# Two-sided bounds on the limiting current of a recessed round pillar

A pillar plated through a mask grows on the floor of a cavity. The metal ions that feed it cross two regions in series: the electrolyte above the mask and the cavity itself. For a round cavity of radius $a$ and depth $L$ under a stagnant electrolyte, we show that the first region acts as an additional depth $b$, and that $b$ lies between $\pi a/4$ and $8a/(3\pi)$ whatever the value of $L$. The proof characterises the limiting current by two minimum principles, one for concentration fields and one for flux fields. A trial field with uniform concentration at the mouth of the cavity then bounds the current from above, and a trial field with uniform flux at the mouth bounds it from below.

## 1. Premises and conventions

Let $r$ be the distance from the axis of the cavity and $z$ the height above the top of the mask. The electrolyte occupies a region $\Omega$ made of the half-space $z>0$ and the cylinder $r<a$, $-L<z\le 0$. The *floor* $S$ is the disc $r<a$ at $z=-L$, and the *mouth* $M$ is the disc $r<a$ at $z=0$. The *mask surface* $\Sigma$ consists of the side wall $r=a$, $-L<z<0$ and the top face $z=0$, $r>a$. We write $\rho$ for the distance from the centre of the mouth, $\mathbf e_z$ for the upward unit vector and $\boldsymbol\nu$ for the unit normal pointing out of the electrolyte. Unless stated otherwise, $L>0$.

The premises are the following.

1. The cavity is isolated: the mask has no other opening, and the electrolyte above it is unbounded.
2. The electrolyte is at rest. The metal ion moves by Fickian diffusion with a constant coefficient $D$; the model contains no migration and no reaction in the volume.
3. The concentration $c$ of the ion is steady, and the floor is flat and held at the depth $L$.
4. The mask is impermeable to the ion.
5. The floor is at the limiting condition $c=0$. Each ion that arrives takes up $n$ electrons, and no other reaction carries current.
6. Far from the cavity, $c$ tends to the bulk value $c_b$.

Cathodic current is counted as positive, and $F$ is the Faraday constant.

By premise 2 the molar flux is $\mathbf N=-D\nabla c$, and by premise 3 its divergence vanishes, so $c$ obeys Laplace's equation. Introduce the dimensionless depletion $u$ and its negative gradient $\mathbf q$:

$$u=1-\frac{c}{c_b},\qquad \mathbf q=-\nabla u,\qquad \mathbf N=-Dc_b\,\mathbf q .$$

The field $\mathbf q$ is thus directed opposite to the flow of ions. Premises 2 to 6 become

$$\nabla^2u=0\ \text{in }\Omega,\qquad u=1\ \text{on }S,\qquad \boldsymbol\nu\cdot\nabla u=0\ \text{on }\Sigma,\qquad u\to0\ \text{as }\rho\to\infty. \tag{1}$$

The boundary has two circular edges, the rim of the mouth and the rim of the floor. To fix the behaviour there and at infinity, we take as the solution of (1) the one that is bounded, has a square-integrable gradient, and decays as $u=O(\rho^{-1})$, $\nabla u=O(\rho^{-2})$.

## 2. Conductance and access length

Ions reach unit area of the floor at the rate $-N_z=Dc_b\,q_z$. The limiting current is therefore

$$I=nFDc_b\,G,\qquad G=\int_S q_z\,dA. \tag{2}$$

The *conductance* $G$ has the dimension of length. Since (1) contains neither $D$ nor $c_b$, it is determined by $a$ and $L$. We define the *access length* $b$ by

$$G=\frac{\pi a^2}{L+b}, \tag{3}$$

so that the limiting current density, averaged over the floor, is

$$j=\frac{I}{\pi a^2}=\frac{nFDc_b}{L+b}. \tag{4}$$

Equation (3) is a definition, and the task is to bound the quantity it defines. Rescaling all lengths by $a$ in (1) shows that $b/a$ is a function of the ratio $L/a$.

The meaning of $b$ follows from an average over the cross-section. Let $\bar u(z)$ be the mean of $u$ over the disc $r<a$ at a height $z$ inside the cavity. The field $\mathbf q$ has no divergence and does not cross the side wall, so its flux through every such disc equals $G$. Hence

$$\frac{d\bar u}{dz}=-\frac{G}{\pi a^2}=-\frac{1}{L+b}.$$

Integrating upward from $\bar u(-L)=1$ gives $\bar u(0)=b/(L+b)$. The mean concentration at the mouth is then

$$\bar c_M=c_b\,\frac{L}{L+b}. \tag{5}$$

The total drop $c_b$ divides between the cavity and the half-space in the ratio $L:b$. In this sense the half-space is equivalent to an extension of the cavity by the length $b$.

## 3. An integral identity

Both minimum principles rest on one identity, which we prove for two classes of trial fields. The fields are smooth away from the edges, except that their pieces may be joined on a finite number of planes $z=\text{const}$.

A *trial potential* $v$ is a bounded, continuous function on $\Omega$ that has a square-integrable gradient, decays as $O(\rho^{-1})$, and takes a constant value $v_S$ on the floor. It need not obey Laplace's equation or any condition on the mask.

A *trial flow* $\mathbf p$ is a square-integrable vector field on $\Omega$ that has no divergence, has no normal component on $\Sigma$, and decays as $O(\rho^{-2})$. Its normal component is continuous across the joining planes, while its tangential component may jump. It need not be a gradient. Its *strength* is

$$Q[\mathbf p]=\int_S p_z\,dA .$$

The solution $u$ is a trial potential with $v_S=1$, and $\mathbf q$ is a trial flow of strength $G$.

For any trial potential and any trial flow,

$$-\int_\Omega \mathbf p\cdot\nabla v\,dV=v_S\,Q[\mathbf p]. \tag{6}$$

To prove this, note that $\mathbf p\cdot\nabla v=\nabla\cdot(v\mathbf p)$ because $\nabla\cdot\mathbf p=0$. Apply the divergence theorem to each smooth piece of $\Omega$, after cutting off the half-space with a large hemisphere and removing a thin tube of radius $\delta$ around each edge. The left side of (6) becomes the surface integral of $-v\,\mathbf p\cdot\boldsymbol\nu$, to which there are five kinds of contribution.

- On the floor $\boldsymbol\nu=-\mathbf e_z$ and $v=v_S$, which gives $v_SQ[\mathbf p]$.
- On the mask $\mathbf p\cdot\boldsymbol\nu=0$, which gives zero.
- On a joining plane $v$ and $p_z$ are continuous and the normals of the two sides are opposite, so the two sides cancel.
- On the hemisphere the integrand is $O(\rho^{-3})$ and the area is $2\pi\rho^2$, so the contribution vanishes as $\rho\to\infty$.
- On a tube the area is of order $\delta$. By the Cauchy–Schwarz inequality the contribution is at most a constant times $[\delta\,P(\delta)]^{1/2}$, where $P(\delta)$ is the integral of $|\mathbf p|^2$ over the surface of the tube. If $\delta\,P(\delta)$ stayed above a positive number as $\delta\to0$, the integral $\int P\,d\delta$ would diverge logarithmically, and $\mathbf p$ would not be square-integrable. There is therefore a sequence of radii, tending to zero, along which the contribution vanishes.

The floor term is the one that remains, and (6) is proved.

## 4. Two minimum principles

Define the quadratic functionals

$$E[v]=\int_\Omega|\nabla v|^2\,dV,\qquad W[\mathbf p]=\int_\Omega|\mathbf p|^2\,dV .$$

Setting $v=u$ and $\mathbf p=\mathbf q=-\nabla u$ in (6) gives

$$E[u]=W[\mathbf q]=G. \tag{7}$$

Since $u$ is not constant, $G$ is positive.

**Dirichlet's principle.** Let $v$ be a trial potential with $v_S=1$. The difference $w=v-u$ is a trial potential that vanishes on the floor. Identity (6), applied to $w$ and $\mathbf q$, gives $\int_\Omega\nabla u\cdot\nabla w\,dV=0$. The cross term in the expansion of $E[u+w]$ therefore drops out, and with (7),

$$E[v]=G+\int_\Omega|\nabla(v-u)|^2\,dV\ \ge\ G. \tag{8}$$

Equality requires $v-u$ to be constant, and the constant is zero because both functions equal 1 on the floor. Every trial potential with floor value 1 gives an upper bound on the conductance.

**Thomson's principle.** Let $\mathbf p$ be a trial flow of unit strength. Identity (6), applied to $u$ and $\mathbf p$, gives $\int_\Omega\mathbf p\cdot\mathbf q\,dV=1$. Using this and (7),

$$\int_\Omega\Big|\mathbf p-\frac{\mathbf q}{G}\Big|^2dV=W[\mathbf p]-\frac{2}{G}+\frac{G}{G^2}=W[\mathbf p]-\frac1G .$$

The left side cannot be negative, so

$$W[\mathbf p]\ \ge\ \frac1G, \tag{9}$$

with equality if and only if $\mathbf p=\mathbf q/G$. Every trial flow of unit strength gives a lower bound on the conductance.

## 5. Fields in the half-space

The trial fields will be assembled from a one-dimensional field in the cavity and a harmonic field above it. This section constructs the two harmonic fields that are needed.

### The potential of a given flux through the mouth

Let $f(r)\ge0$ be continuous for $r<a$ and integrable over the mouth. For $z\ge 0$ define

$$\phi(\mathbf x)=\frac{1}{2\pi}\int_M\frac{f(r')}{|\mathbf x-\mathbf x'|}\,dA'. \tag{10}$$

The kernel is harmonic in $\mathbf x$ for $z>0$, and hence so is $\phi$. Because the source is confined to the mouth, $\phi=O(\rho^{-1})$ and $\nabla\phi=O(\rho^{-2})$. With $s$ the horizontal distance between $\mathbf x$ and $\mathbf x'$, differentiation gives

$$-\frac{\partial\phi}{\partial z}=\int_M f(r')\,\frac{z}{2\pi(s^2+z^2)^{3/2}}\,dA'. \tag{11}$$

The weight that multiplies $f$ is positive. Its integral over the part $s>s_0$ of the plane is

$$\int_{s_0}^\infty\frac{z\,s\,ds}{(s^2+z^2)^{3/2}}=\frac{z}{\sqrt{s_0^2+z^2}} .$$

This equals 1 for $s_0=0$, and it tends to zero with $z$ for each $s_0>0$. The weight thus has unit total and concentrates at $s=0$ as $z\to0$. It follows that $-\partial\phi/\partial z$ tends to $f$ on the mouth and to zero on the top face of the mask. The field $-\nabla\phi$ enters the half-space through the mouth with flux density $f$.

To evaluate $\phi$ at a point of the mouth at distance $r$ from the axis, use polar coordinates $(s,\theta)$ centred on that point, with $\theta$ measured from the outward radial direction. The factor $s$ in $dA'=s\,ds\,d\theta$ cancels the denominator of (10). Opposite rays can be joined into one chord by letting $s$ take both signs and restricting $\theta$ to the interval from $0$ to $\pi$. Along a chord $r'^2=r^2+2rs\cos\theta+s^2$, and completing the square gives

$$a^2-r'^2=h^2-t^2,\qquad t=s+r\cos\theta,\qquad h=\sqrt{a^2-r^2\sin^2\theta}. \tag{12}$$

The chord is the interval $-h<t<h$, so

$$\phi(r,0)=\frac1{2\pi}\int_0^\pi d\theta\int_{-h}^{h}f\,dt. \tag{13}$$

The same formula holds for a point of the plane outside the mouth, if the lines that miss the disc are omitted. Consequently, if the integrals of $f$ along all chords have a common upper bound, $\phi$ is bounded on the plane. It is then bounded in the whole half-space, because raising the point $\mathbf x$ increases every distance in (10). Both choices of $f$ below have this property.

Finally, apply Green's first identity to the region $z>\epsilon$. It equates the integral of $|\nabla\phi|^2$ over that region to the integral of $-\phi\,\partial\phi/\partial z$ over the plane $z=\epsilon$. As $\epsilon\to0$, the bounded factor $\phi$ tends to its value on $z=0$, and the factor (11), which is $f$ smoothed with a weight of unit total, converges to $f$ in the mean. Therefore

$$\int_{z>0}|\nabla\phi|^2\,dV=\int_M\phi\,f\,dA, \tag{14}$$

and the gradient of $\phi$ is square-integrable.

### Uniform potential on the mouth

Choose

$$f_1(r)=\frac{2}{\pi\sqrt{a^2-r^2}},$$

and call the resulting potential $\phi_1$. By (12), the integral along any chord is

$$\int_{-h}^hf_1\,dt=\frac2\pi\int_{-h}^h\frac{dt}{\sqrt{h^2-t^2}}=2,$$

independently of $h$. Equation (13) then gives $\phi_1=1$ at every point of the mouth. By (14),

$$\int_{z>0}|\nabla\phi_1|^2\,dV=\int_Mf_1\,dA=4\int_0^a\frac{r\,dr}{\sqrt{a^2-r^2}}=4a. \tag{15}$$

### Uniform flux through the mouth

Now choose a constant flux density $f_2$, and call the resulting potential $\phi_2$. The integral along a chord is $2hf_2$. Since $h$ is symmetric about $\theta=\pi/2$, equation (13) gives

$$\phi_2(r,0)=\frac{2f_2}{\pi}\int_0^{\pi/2}\sqrt{a^2-r^2\sin^2\theta}\;d\theta. \tag{16}$$

This potential is not uniform: it falls from $f_2a$ at the centre to $2f_2a/\pi$ at the rim. Equation (14) calls for its mean over the mouth,

$$\bar\phi_2=\frac{2}{a^2}\int_0^a\phi_2(r,0)\,r\,dr .$$

The integrand is positive, so the order of the integrations may be exchanged. For $0<\theta\le\pi/2$ the radial integral is

$$\int_0^ar\sqrt{a^2-r^2\sin^2\theta}\;dr=\frac{a^3}{3}\,\frac{1-\cos^3\theta}{\sin^2\theta}.$$

Cancelling the common factor $1-\cos\theta$ from numerator and denominator gives

$$\frac{1-\cos^3\theta}{\sin^2\theta}=\frac{1+\cos\theta+\cos^2\theta}{1+\cos\theta}=\cos\theta+\frac{1}{1+\cos\theta}.$$

An antiderivative is $\sin\theta+\tan(\theta/2)$, which increases by 2 between $\theta=0$ and $\theta=\pi/2$. Collecting the factors,

$$\bar\phi_2=\frac{2}{a^2}\cdot\frac{2f_2}{\pi}\cdot\frac{a^3}{3}\cdot2=\frac{8a}{3\pi}\,f_2. \tag{17}$$

Equation (14) then gives

$$\int_{z>0}|\nabla\phi_2|^2\,dV=\pi a^2f_2\,\bar\phi_2=\frac83\,a^3f_2^2. \tag{18}$$

## 6. Uniform concentration at the mouth: the lower bound on b

Give the depletion a uniform value $m$ on the mouth, and take

$$v=\begin{cases}m\,\phi_1,&z\ge0,\\[2pt] m-(1-m)\,z/L,&-L\le z\le0.\end{cases}$$

The two pieces agree on the mouth, where $\phi_1=1$, and $v=1$ on the floor. Section 5 supplies the remaining conditions, so $v$ is a trial potential for every $m$. In the cavity its gradient has the magnitude $|1-m|/L$ throughout a volume $\pi a^2L$. The half-space contributes $m^2$ times the integral (15). Thus

$$E[v]=\frac{\pi a^2(1-m)^2}{L}+4am^2=\pi a^2\left[\frac{(1-m)^2}{L}+\frac{m^2}{b_-}\right],\qquad b_-=\frac{\pi a}{4}.$$

The best bound of this family comes from minimising over $m$. For any positive lengths $X$ and $Y$, completing the square gives

$$\frac{(1-m)^2}{X}+\frac{m^2}{Y}=\frac1{X+Y}+\frac{X+Y}{XY}\left(m-\frac{Y}{X+Y}\right)^2. \tag{19}$$

With $X=L$ and $Y=b_-$, the minimum lies at $m=b_-/(L+b_-)$. Dirichlet's principle (8) yields

$$G\le\frac{\pi a^2}{L+b_-},\qquad\text{that is,}\qquad b\ge\frac{\pi a}{4}. \tag{20}$$

The minimising value of $m$ satisfies $\pi a^2(1-m)/L=4am$, which says that the total flux through the cavity equals the total flux into the half-space. Assuming a uniform concentration at the mouth and balancing the total fluxes therefore gives the same current as this bound, and so overestimates the limiting current.

The inequality is strict for $L>0$. Just below the mouth, $-\partial v/\partial z$ is the constant $(1-m)/L$, whereas just above it is $mf_1(r)$, which varies with $r$. The solution $u$ is harmonic, and hence smooth, across the mouth. Thus $v\ne u$, and the last integral in (8) is positive.

## 7. Uniform flux at the mouth: the upper bound on b

Set $f_2=1/(\pi a^2)$, and take

$$\mathbf p=\begin{cases}-\nabla\phi_2,&z>0,\\[2pt] f_2\,\mathbf e_z,&-L\le z<0.\end{cases}$$

Each piece is free of divergence. The lower piece is parallel to the side wall, and the upper piece has no normal component on the top face of the mask. On both sides of the mouth the normal component equals $f_2$. With the decay and square-integrability established in Section 5, $\mathbf p$ is a trial flow, and its strength is $\pi a^2f_2=1$.

The cavity contributes $f_2^2\,\pi a^2L$ to $W$, and the half-space contributes the integral (18). Thus

$$W[\mathbf p]=\frac{L}{\pi a^2}+\frac{8}{3\pi^2a}=\frac{L+b_+}{\pi a^2},\qquad b_+=\frac{8a}{3\pi}.$$

Thomson's principle (9) yields

$$G\ge\frac{\pi a^2}{L+b_+},\qquad\text{that is,}\qquad b\le\frac{8a}{3\pi}. \tag{21}$$

This bound also corresponds to a matching rule. Suppose that ions cross the mouth with a uniform molar flux $N_0$. The concentration then drops by $N_0L/D$ along the cavity, and by (17) its mean over the mouth lies $N_0b_+/D$ below the bulk value. Equating the sum of the two drops to $c_b$ gives $N_0=Dc_b/(L+b_+)$. Assuming a uniform flux at the mouth and matching the mean concentrations therefore gives the same current as this bound, and so underestimates the limiting current.

This inequality is strict as well. Equality would require $\mathbf q=G\mathbf p$. In the cavity $\mathbf q$ would then be vertical, which would make $u$ uniform on the mouth. In the half-space $u$ would equal $G\phi_2$, since both vanish at infinity, and by (16) this is not uniform on the mouth. The two statements contradict the continuity of $u$.

## 8. The result and its consequences

Combining (4), (20) and (21), under premises 1 to 6 the mean limiting current density is

$$\boxed{\,j=\frac{nFDc_b}{L+b},\qquad\frac{\pi a}{4}\le b\le\frac{8a}{3\pi}\,} \tag{22}$$

The coefficients of $a$ in the two bounds are 0.7854 and 0.8488. The larger access length belongs to the smaller current:

$$j_{\min}=\frac{nFDc_b}{L+b_+}\ \le\ j\ \le\ \frac{nFDc_b}{L+b_-}=j_{\max}. \tag{23}$$

**A floor flush with the mask.** For $L=0$ the floor coincides with the mouth, and $\phi_1$ satisfies all the conditions (1). Then $G=4a$ by (15), and $b=\pi a/4$. The bounds (22) therefore hold for all $L\ge0$, and the lower bound on $b$ cannot be raised without making it depend on the depth.

**Dependence on depth.** Compare two cavities of the same radius and of depths $L'>L$. As a trial potential for the deeper one, take $m$ times the solution for the shallower one in the region $z\ge-L$. Continue it linearly from the value $m$ at $z=-L$ to the value 1 at $z=-L'$. By (3) and (7),

$$E=\pi a^2\left[\frac{(1-m)^2}{L'-L}+\frac{m^2}{L+b(L)}\right].$$

By (19) the minimum over $m$ is $\pi a^2/[L'+b(L)]$, and (8) then gives $b(L')\ge b(L)$. The access length is a non-decreasing function of the depth. Hence $L+b$ increases with $L$, and a floor that stands higher in its cavity has a larger limiting current.

**Width of the bracket.** The ratio of the two current bounds is

$$\frac{j_{\max}}{j_{\min}}=1+\frac{b_+-b_-}{L+b_-}. \tag{24}$$

It is largest at $L=0$, where it equals $32/(3\pi^2)$, or 1.081, and it decreases towards 1 as $L/a$ grows. For a single estimate, take the midpoint $b_0=(b_-+b_+)/2$ and set $j_0=nFDc_b/(L+b_0)$. Then $j_0/j-1=(b-b_0)/(L+b_0)$. Since $|b-b_0|$ is at most half the width of the interval,

$$\left|\frac{j_0}{j}-1\right|\le\eta=\frac{b_+-b_-}{2L+b_-+b_+}. \tag{25}$$

The error bound $\eta$ is 3.9 % at $L=0$ and is smaller at every positive depth.

**Dependence on radius.** Consider two isolated cavities of equal depth in the same electrolyte, with radii $a_1<a_2$. If $8a_1/(3\pi)<\pi a_2/4$, the two intervals for $b$ do not overlap, and the narrower cavity has the smaller access length. The condition $a_2/a_1>32/(3\pi^2)$ is thus sufficient for the narrower cavity to have the higher mean limiting current density.

## 9. Numerical illustration

Take a cavity for a copper pillar with a radius of 25 µm and a depth of 50 µm. The floor reaction is $\mathrm{Cu^{2+}}+2e^-\to\mathrm{Cu}$, so $n=2$. For the electrolyte we use a model with an assumed diffusion coefficient of 6 × 10⁻¹⁰ m²/s and an assumed bulk concentration of 500 mol/m³. The currents below are those of this model, while the lengths and ratios follow from the geometry and do not depend on the two assumed values.

The common factor $nFDc_b$ equals 0.0579 A/m. Equations (2) to (5), evaluated at the two ends of the interval for $b$, give the following values.

| Quantity | Uniform concentration at the mouth | Uniform flux at the mouth |
|---|---|---|
| Access length $b$ (µm) | 19.63 | 21.22 |
| Effective depth $L+b$ (µm) | 69.63 | 71.22 |
| Conductance $G$ (µm) | 28.20 | 27.57 |
| Mean current density $j$ (mA/cm²) | 83.1 | 81.3 |
| Current $I$ (µA) | 1.63 | 1.60 |
| Mean mouth concentration $\bar c_M/c_b$ | 0.718 | 0.702 |

In each row, the value for the solution of (1) lies between the two entries. The last row shows that between 28.2 % and 29.8 % of the concentration drop occurs above the mask. Holding the mouth at the bulk concentration would give $nFDc_b/L$, or 116 mA/cm², which exceeds the limiting current density by the factor $1+b/L$, between 1.39 and 1.42.

The two bounds on the current stand in the ratio 1.023. The midpoint access length is 20.43 µm, and the corresponding estimate of the mean limiting current density is 82.2 mA/cm². By (25), this estimate differs from the mean limiting current density of the model cavity by at most 1.13 %.

The mean limiting current density $j$ lies between the two curves of the figure, which shows the bounds (23) against the depth $L$ for a radius of 25 µm and the assumed values of $D$ and $c_b$. Both bounds fall as the cavity deepens, and they draw together: their ratio is 1.081 for a floor flush with the mask and 1.023 at the marked depth of 50 µm.

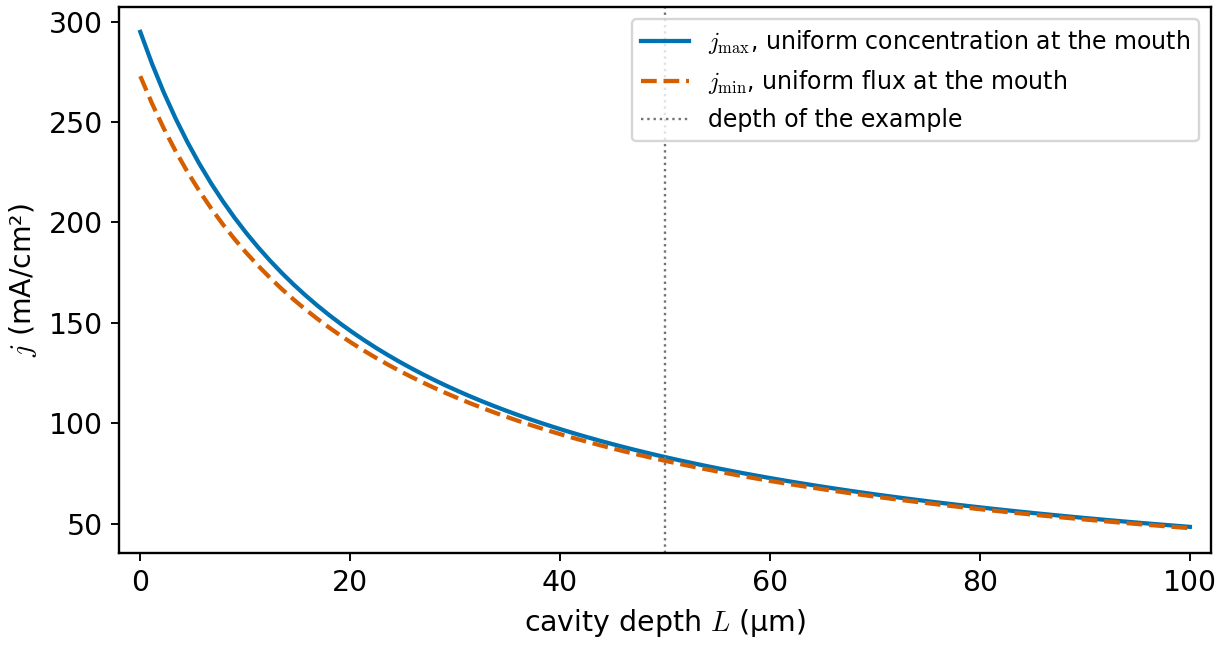

